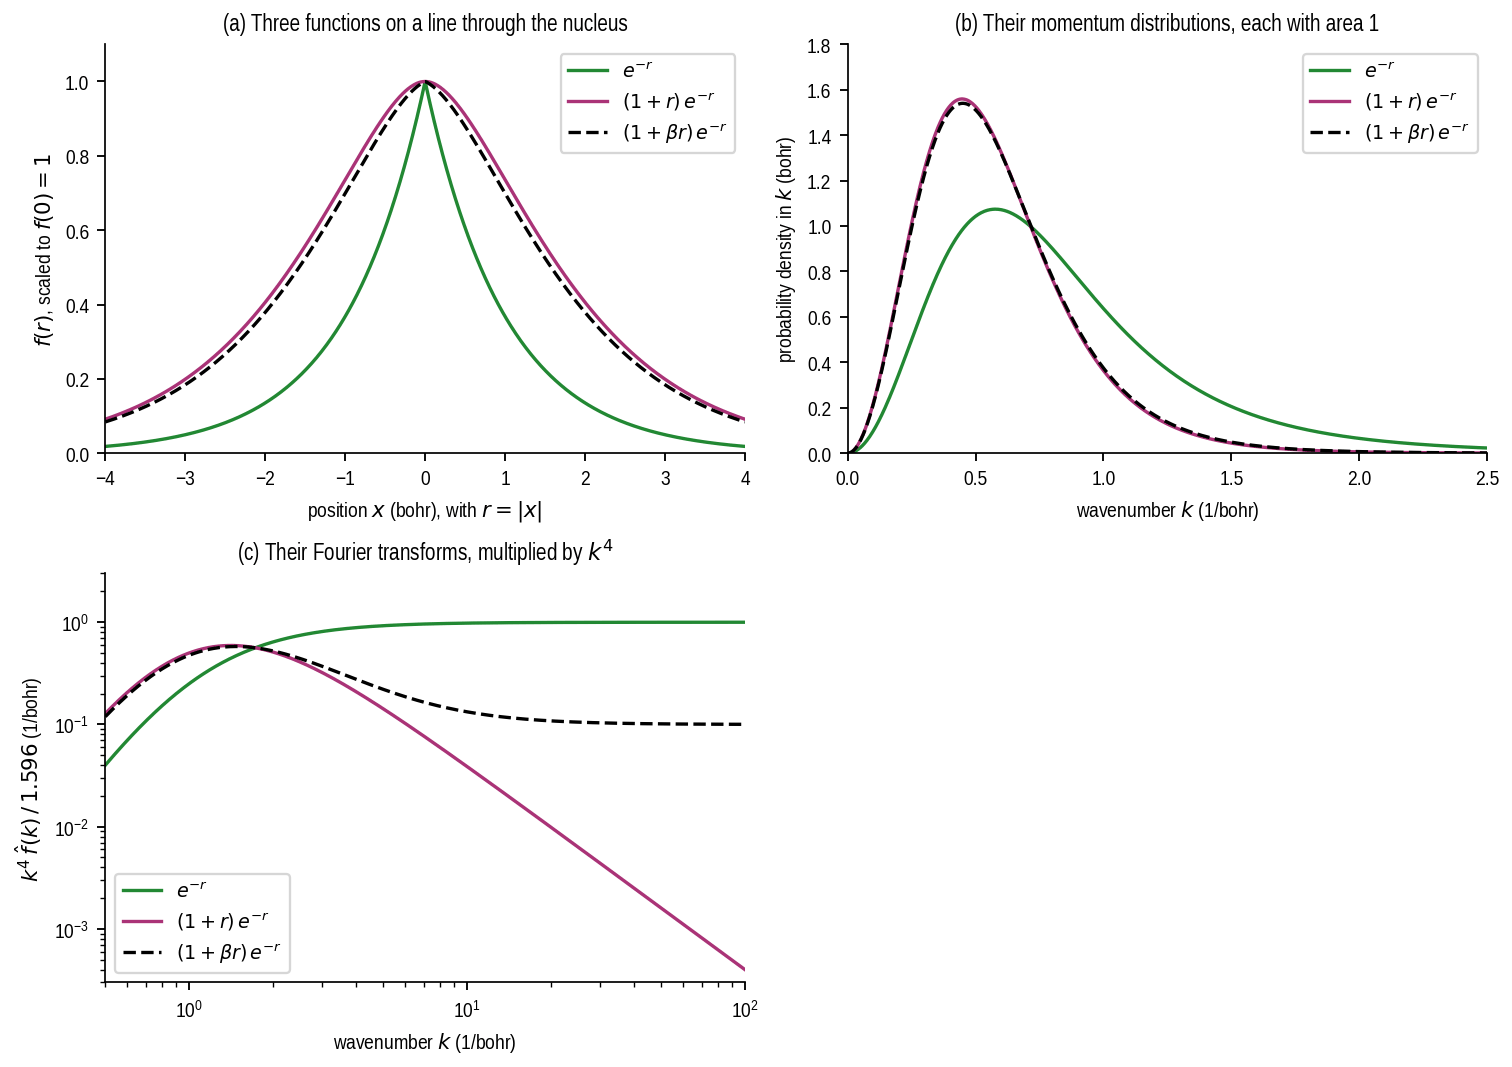

The green curve has the shape of hydrogen's ground state. The other two are model functions, with distances in bohr. The black dashed one contains a number $\beta$ that the legend withholds. **Find $\beta$ from the curves, and decide which panel fixes it best.** In panel (c), $\hat f(k)$ is the three-dimensional Fourier transform of $f(r)$.

**Line of reasoning**

Start in panel (c), where all three curves pass through one point, a little below $k=2$. A shared crossing suggests that the dashed function is a mixture of the other two, and the algebra confirms it:

$$(1+\beta r)e^{-r}=(1-\beta)\,e^{-r}+\beta\,(1+r)e^{-r}.$$

The Fourier transform is linear, so the same weights hold at every $k$ in panel (c). Where green and magenta agree, any mixture of them agrees too. The crossing therefore reveals the mixture but says nothing about $\beta$.

For that, go to where the two ingredients differ most: the right edge. Green has levelled off at 1, while magenta has fallen below $10^{-3}$. What remains of the dashed curve is the green share alone, so its plateau height $p$ gives

$$\beta=1-p.$$

Read $p$ on the left axis. It has to be taken far out: at $k=10$ magenta still stands near 0.04, which would make $\beta$ come out too small by about that amount.

**What the plateau measures**

A radial function with a nonzero slope at the nucleus has a kink when followed straight through it, and this kink produces a tail $\hat f\propto k^{-4}$. Multiplying by $k^4$ turns the tail into a level line. With the scaling used here, its height is $-f'(0)=1-\beta$. Magenta has zero slope at the nucleus, hence no plateau.

**Check in position space**

In panel (a), at $x=1$, the dashed height must be $(1+\beta)/e$. Read it, multiply by $e\approx2.718$ and subtract 1. The result agrees with the plateau, but less sharply: a reading error of 0.01 in height shifts $\beta$ by 0.027. A 5% error in $p$ shifts it by only about 0.005.

Panel (b) is the weakest witness. Dashed and magenta nearly coincide there, because most of the probability lies at small $k$, where the kink hardly counts.

**Answer:** $\beta\approx0.90$, fixed best by panel (c).

The attraction of a point proton requires $f'(0)=-f(0)$ in hydrogen, which green fulfils. The dashed function has only a tenth of that slope: a kink hard to make out at the top of panel (a), yet one that governs its whole tail at large $k$.